HYLLERAAS–UNDHEIM–MACDONALD INTERLACING

1. Premises and conventions

P1. The Hamiltonian Ĥ is self-adjoint and bounded from below. It is restricted to an infinite-dimensional invariant space of functions of one symmetry, such as a given spin, angular momentum and parity. The words "level" and "spectrum" refer to this space.

P2. The basis functions φ_1, φ_2, … belong to this space, are linearly independent and have finite energy expectation values. The span of the first n of them is called V_n.

P3. The bases are nested. Adding functions changes neither Ĥ nor the functions already present, including any exponents they contain. Hence V_n is a subspace of V_(n+m).

P4. The matrix elements are H_ij = ⟨φ_i|Ĥ|φ_j⟩ and S_ij = ⟨φ_i|φ_j⟩, with the integrals taken without approximation. The scalar product is antilinear in its first argument; * denotes the complex conjugate and † the conjugate transpose.

The roots of the n-function basis are the values of E for which the n × n problem

    H x = E S x    (1)

has a nonzero solution x. They are counted with multiplicity and numbered upward, E_1(n) ≤ E_2(n) ≤ … ≤ E_n(n). The Rayleigh quotient of a nonzero function ψ is

    R[ψ] = ⟨ψ|Ĥ|ψ⟩ / ⟨ψ|ψ⟩.

2. The quotient as a weighted mean of the roots

Predict before reading on: the basis need not be orthogonal. Which premise ensures that (1) has n real roots?

It is linear independence. For ψ = Σ x_i φ_i we have x†Sx = ⟨ψ|ψ⟩, which by P2 is positive for every nonzero x. Thus S is positive definite and has a Cholesky factorisation S = LL†, with L lower triangular and invertible. Put z = L†x and multiply (1) from the left by L⁻¹:

    A z = E z,    A = L⁻¹ H (L†)⁻¹.

The matrix A is Hermitian, so it has n real eigenvalues and orthonormal eigenvectors z_k. The vectors x_k = (L†)⁻¹z_k then satisfy x_j†Sx_k = z_j†z_k = δ_jk and x_j†Hx_k = z_j†Az_k = E_k(n) δ_jk. The functions u_k with the coefficient vectors x_k are called Ritz functions. They form a basis of V_n with

    ⟨u_j|u_k⟩ = δ_jk,    ⟨u_j|Ĥ|u_k⟩ = E_k(n) δ_jk.    (2)

Expand any nonzero ψ in V_n as ψ = Σ a_j u_j. By (2) the cross terms drop out of both numerator and denominator of the quotient:

    R[ψ] = Σ_j |a_j|² E_j(n) / Σ_j |a_j|².    (3)

Predict: what can you say about R[ψ] if ψ contains no Ritz function with an index above k? And if it contains none with an index below k?

Equation (3) is a mean of the roots with non-negative weights, so it lies between the smallest and the largest root that take part. Therefore

    R[ψ] ≤ E_k(n)  for ψ in span(u_1, …, u_k),    (4)
    R[ψ] ≥ E_k(n)  for ψ in span(u_k, …, u_n).    (5)

The span in (4) has dimension k, and the span in (5) has dimension n − k + 1.

3. A count of dimensions

Predict: two subspaces X and Y lie in a space of dimension N. How large must the sum of their dimensions be to force them to share a nonzero vector?

A sum of N + 1 suffices. Join a basis of X and a basis of Y into one list. A list of N + 1 vectors in a space of dimension N is linearly dependent, so some combination of them vanishes with coefficients that are not all zero. Write this combination as ξ + ζ = 0, with ξ in X and ζ in Y. If ξ were zero, ζ would be zero too, and all coefficients would vanish because each of the two bases is independent. Hence ξ = −ζ is a nonzero vector common to X and Y.

4. The interlacing inequalities

Add m functions and put N = n + m. Keep the names u_1, …, u_n for the Ritz functions of V_n, and call those of V_N y_1, …, y_N. By P3 both sets lie in V_N. By P3 and P4 a given function has the same quotient whichever set is used to expand it. Statements (4) and (5) hold for the y_j with N in place of n. Fix an index k between 1 and n.

Predict: to prove E_k(N) ≤ E_k(n) you need one function whose quotient is at least E_k(N) and at most E_k(n). Which two spans should be intersected?

Take X = span(u_1, …, u_k) and Y = span(y_k, …, y_N). Their dimensions add to k + (N − k + 1) = N + 1, so they share a nonzero ψ. Apply (5) in the large basis and (4) in the small one:

    E_k(N) ≤ R[ψ] ≤ E_k(n).

Predict: now reverse the roles and take X = span(u_k, …, u_n). How many of the lowest y_j must Y contain to force a common function?

This X has dimension n − k + 1. To reach the sum N + 1 = n + m + 1, the space Y needs dimension k + m, so take Y = span(y_1, …, y_(k+m)). For a common nonzero ψ, apply (5) in the small basis and (4) in the large one:

    E_k(n) ≤ R[ψ] ≤ E_(k+m)(N).

The two results together are the interlacing theorem:

    E_k(n+m) ≤ E_k(n) ≤ E_(k+m)(n+m),    k = 1, …, n.    (6)

For one added function it reads

    E_k(n+1) ≤ E_k(n) ≤ E_(k+1)(n+1),    (7)

so each old root lies between two consecutive new roots.

Either equality in (6) can occur. Suppose the added functions have zero overlap and zero Hamiltonian matrix elements with V_n. The matrices are then block diagonal, and the new list of roots is the old list merged with the m roots of the added block. If these m roots lie above all the old ones, E_k(n+m) = E_k(n). If they lie below all the old ones, every old root moves up m places in the numbering, and E_(k+m)(n+m) = E_k(n).

5. One added function: when the inequalities are strict

Abbreviate the old roots as ε_j = E_j(n) and the added function as φ = φ_(n+1). Define σ_j = ⟨u_j|φ⟩ and η_j = ⟨u_j|Ĥ|φ⟩. Remove from φ its projection on V_n and normalise the remainder:

    g = (φ − Σ_j σ_j u_j)/D,    D² = ⟨φ|φ⟩ − Σ_j |σ_j|².

By P2 the function φ is not in V_n, so D can be taken real and positive. The functions u_1, …, u_n, g are an orthonormal basis of V_(n+1).

Predict: which elements of the Hamiltonian matrix in this basis can differ from zero?

By (2) the old block is diagonal, with entries ε_j. The new elements form a last column v_j = ⟨u_j|Ĥ|g⟩, a last row v_j* and a corner w = ⟨g|Ĥ|g⟩. Inserting g and using (2) gives

    v_j = (η_j − ε_j σ_j)/D,
    w = [⟨φ|Ĥ|φ⟩ − 2 Re Σ_j σ_j* η_j + Σ_j ε_j |σ_j|²]/D².    (8)

Call this bordered matrix B; its eigenvalues are the new roots. For E different from every ε_j, subtract v_j*/(ε_j − E) times row j of B − E from the last row, for each j. The determinant is unchanged and the matrix becomes triangular, so

    det(B − E) = f(E) Π_j (ε_j − E),
    f(E) = w − E − Σ_j |v_j|²/(ε_j − E).    (9)

Predict: assume that the ε_j are distinct and that no v_j vanishes. How many zeros does f have between two neighbouring poles?

Differentiation gives

    f′(E) = −1 − Σ_j |v_j|²/(ε_j − E)² < 0.

Just above each ε_j the function comes down from +∞, and just below each ε_j it goes to −∞. It also tends to +∞ as E → −∞ and to −∞ as E → +∞. It therefore has one zero below ε_1, one between each pair of neighbouring poles and one above ε_n. These n + 1 zeros are all the new roots, and both inequalities in (7) are strict.

If instead some v_j is zero, u_j is an eigenvector of B and ε_j survives as a root. If ε_j = ε_(j+1), then (7) confines E_(j+1)(n+1) to that same value. In every case the trace of B gives the sum rule

    Σ_k E_k(n+1) = Σ_j ε_j + w.    (10)

6. The lower bound set by the spectrum of Ĥ

Let E_th be the bottom of the essential spectrum of Ĥ, called the threshold, with E_th = +∞ if that spectrum is empty. Below E_th the spectrum consists of isolated eigenvalues of finite multiplicity. Let there be M of them, counted with multiplicity and numbered upward, with orthonormal eigenfunctions Ψ_j; the number M may be zero or infinite. Define

    λ_k = the k-th eigenvalue    for k ≤ M,
    λ_k = E_th    for k > M.

Predict: the Ritz function u_k need not be orthogonal to the lower eigenfunctions of Ĥ. How can E_k(n) still be bounded from below by λ_k?

Use the whole span of u_1, …, u_k. Let K be the smaller of k − 1 and M. The conditions ⟨Ψ_j|ψ⟩ = 0 for j = 1, …, K are at most k − 1 homogeneous linear equations for the k coefficients of ψ, so they have a nonzero solution. On the orthogonal complement of Ψ_1, …, Ψ_K the spectrum of Ĥ begins at λ_k, both for k ≤ M and for k > M. The spectral theorem then gives R[ψ] ≥ λ_k, while (4) gives R[ψ] ≤ E_k(n). Hence λ_k ≤ E_k(n) for every basis that obeys the premises.

Apply this bound to the larger basis and join it to (6). Under P1 to P4, for 1 ≤ k ≤ n and m ≥ 1,

    λ_k ≤ E_k(n+m) ≤ E_k(n) ≤ E_(k+m)(n+m).    (11)

Two consequences follow. First, at fixed k the sequence E_k(n) is non-increasing and bounded from below, so it converges to a limit that is at least λ_k. Second, a root E_k(n) strictly below E_th implies λ_k < E_th, and so proves that at least k bound levels of that symmetry exist. For k > M the lower bound on the root is the threshold itself. Roots above the threshold are called pseudo-continuum roots: their Ritz functions are square integrable, while their energies lie above the onset of the continuum.

7. A nested basis for H⁻

Take two nonrelativistic electrons and a fixed point nucleus of unit charge. With energies in hartree and lengths in bohr,

    Ĥ = ĥ(1) + ĥ(2) + 1/r_12,    ĥ = −∇²/2 − 1/r.

Choose the singlet states of zero orbital angular momentum and even parity, whose spatial functions are symmetric under exchange of the electrons. The operator is self-adjoint by Kato's theorem, and it is bounded from below because ĥ ≥ −1/2 and the repulsion is positive. By the Hunziker–van Winter–Zhislin theorem the threshold is the ground energy of the hydrogen atom, E_th = −1/2. Hill's theorem for this Hamiltonian, with its fixed nucleus and Coulomb forces, states that no more than one level lies below that threshold. Thus λ_k = −1/2 for every k ≥ 2.

Define normalised orbitals χ_b(r) = (b³/π)^(1/2) exp(−br) with b > 0. The orbital χ_1, with exponent 1, is the hydrogen ground state. The two-electron functions are

    φ(b) = [χ_1(r_1) χ_b(r_2) + χ_b(r_1) χ_1(r_2)]/√2.

Set φ_i = φ(b_i), with exponents b_i = b_1 τ^(i−1) and a fixed ratio 0 < τ < 1. If a combination Σ x_i φ_i vanishes, putting r_1 = r_2 shows that the same combination of the orbitals with exponents b_i vanishes. Exponentials with distinct exponents are independent, so all x_i are zero and P2 holds. Keeping b_1 and τ fixed secures P3.

The integrals follow from ∫₀^∞ r^l exp(−pr) dr = l!/p^(l+1). The overlap of two orbitals is

    s(b,c) = ⟨χ_b|χ_c⟩ = 8(bc)^(3/2)/(b + c)³.

The kinetic element is half the integral of ∇χ_b·∇χ_c, which is bc s(b,c)/2. The nuclear attraction is −(b + c) s(b,c)/2. Their sum is

    h(b,c) = s(b,c) (bc − b − c)/2,

and in particular h(1,c) = −s(1,c)/2.

The product χ_b χ_c equals s(b,c) times the normalised density ρ_p = p³ exp(−pr)/(8π), with p = b + c. By the shell theorem this density has the potential

    W_p(r) = (1/r) ∫₀^r 4πt² ρ_p(t) dt + ∫_r^∞ 4πt ρ_p(t) dt
           = 1/r − (1/r + p/2) exp(−pr).

The repulsion between two such densities is therefore

    J(p,q) = ∫₀^∞ 4πr² ρ_q W_p dr
           = (q³/2) [1/q² − 1/(p + q)² − p/(p + q)³]
           = pq(p² + 3pq + q²)/[2(p + q)³].

Predict: the element ⟨φ(b)|Ĥ|φ(c)⟩ contains four terms. How many of them need to be calculated?

Two, because Ĥ commutes with the exchange of the electrons. The terms are equal in pairs, which cancels the factor 1/2 from the two normalising factors. With electron 1 written first in each product, the direct and exchange terms are

    ⟨χ_1 χ_b|Ĥ|χ_1 χ_c⟩ = −s(b,c)/2 + h(b,c) + s(b,c) J(2, b+c),
    ⟨χ_1 χ_b|Ĥ|χ_c χ_1⟩ = s(1,b) s(1,c) [−1/2 − 1/2 + J(1+b, 1+c)].

Adding them, and treating the overlap in the same way, gives

    S(b,c) = s(b,c) + s(1,b) s(1,c),
    H(b,c) = s(b,c) [(bc − b − c − 1)/2 + J(2, b+c)]
             + s(1,b) s(1,c) [J(1+b, 1+c) − 1].    (12)

Predict: fix k ≥ 2 and let n grow. Can E_k(n) settle at an energy above the threshold?

It cannot in this basis. Reordering the functions leaves the roots unchanged, so (6) may be applied with the last k functions as the small basis. It shows that E_k(n) is at most the highest root of their k × k block. As n → ∞, the exponents in that block tend to zero at fixed ratios. The overlap s(b,c) depends on the ratio b/c alone, while s(1,b) and J(2, b+c) tend to zero and J(1+b, 1+c) stays finite. By (12) the overlap block tends to the fixed positive definite matrix of the s(b,c), and the Hamiltonian block tends to −1/2 times that matrix. All k roots of the block thus tend to −1/2. Since E_k(n) ≥ λ_k = −1/2, it follows that E_k(n) → −1/2 for every fixed k ≥ 2.

8. Numerical illustration

Take the assumed basis parameters b_1 = 1 and τ = 0.5. All results below belong to this basis and to the model Hamiltonian of section 7, and energies are in hartree unless stated otherwise.

For n = 1, equation (12) gives S = 2 and H = −3/4, so E_1(1) = −3/8. This root lies above the threshold and does not establish a bound state. For n = 2, equation (1) gives

    ε_1 = -0.502094,    ε_2 = -0.064333.

These roots enclose −3/8, as (7) requires. The lower one lies below −1/2, which proves that the model has a bound level; together with Hill's theorem this gives M = 1.

Now add φ_3. Equation (8) gives |v_1| = 0.028220, |v_2| = 0.224656 and w = -0.324699.

Predict: in which intervals do the three new roots lie, and can the second lie below −1/2?

Neither coupling vanishes, so one root lies below ε_1, one between ε_1 and ε_2, and one above ε_2. Interlacing would allow the second to lie between ε_1 and −1/2, but the bound λ_2 = −1/2 excludes this. The zeros of (9) are -0.512658, -0.443953 and 0.065484. Their sum, -0.891127, equals ε_1 + ε_2 + w, in agreement with (10).

Solving (1) directly for each n gives the following roots, with k increasing from left to right.

    n = 1:  -0.375000
    n = 2:  -0.502094   -0.064333
    n = 3:  -0.512658   -0.443953   0.065484
    n = 4:  -0.512672   -0.493781   -0.420274   0.123692
    n = 5:  -0.512699   -0.498824   -0.489938   -0.409686   0.149882

The row n = 3 reproduces the zeros of (9). Each entry in the first four rows lies between the entry of the same index in the next row and the right-hand neighbour of that entry, which is (7). For two added functions, take n = 3, m = 2 and k = 2 in (6):

    E_2(5) = -0.498824 ≤ E_2(3) = -0.443953 ≤ E_4(5) = -0.409686.

The first column bounds the ground level from above. Since λ_1 ≤ E_1(5), the energy E_th − λ_1 needed to detach an electron in the model is at least 0.346 eV. The other columns are pseudo-continuum roots. For n = 2, 3, 4 and 5 the second root lies 11.9, 1.53, 0.169 and 0.0320 eV above the threshold, descending toward the limit derived in section 7.

Does the interlacing depend on the ratio chosen for the exponents? The plot shows the two roots for n = 2 and the three roots for n = 3 against τ, with b_1 = 1 held fixed and a vertical line at the value τ = 0.5 used elsewhere in this section. The roots move with τ, but each old root stays between two consecutive new ones, as (7) requires, and only the lowest root of each basis ever falls below the threshold.

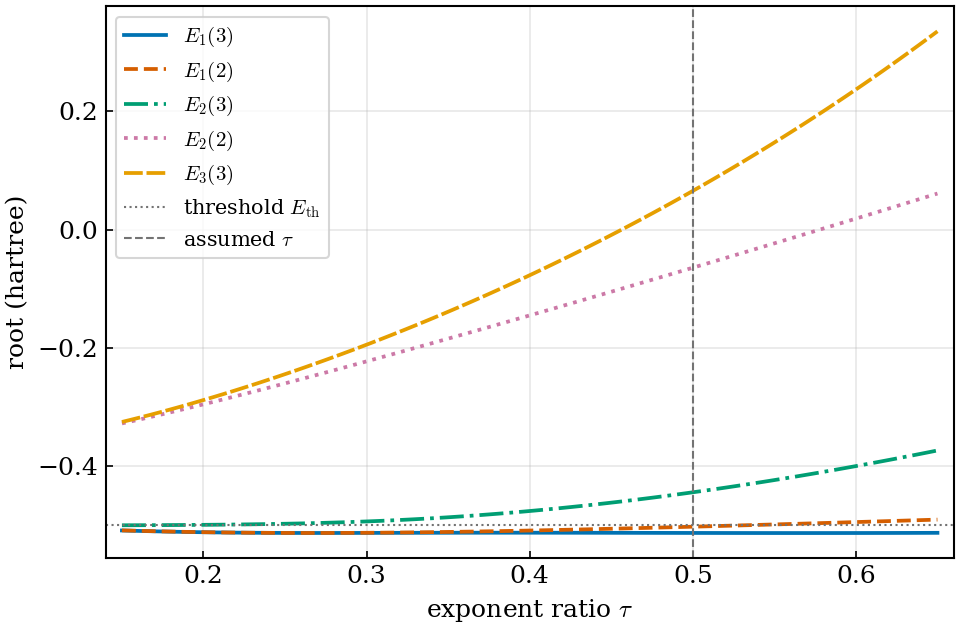

Predict: must a basis of two functions give a lower first root than any basis of one function?

It need not. The function φ_3 by itself gives the root H_33/S_33 = -0.512219, which is below E_1(2) = -0.502094. Because φ_3 is not in V_2, these two bases are not nested and (6) does not compare them. The function does lie in V_3, so (6) with one starting function and m = 2 requires E_1(3) ≤ H_33/S_33 ≤ E_3(3), and indeed

    -0.512658 ≤ -0.512219 ≤ 0.065484.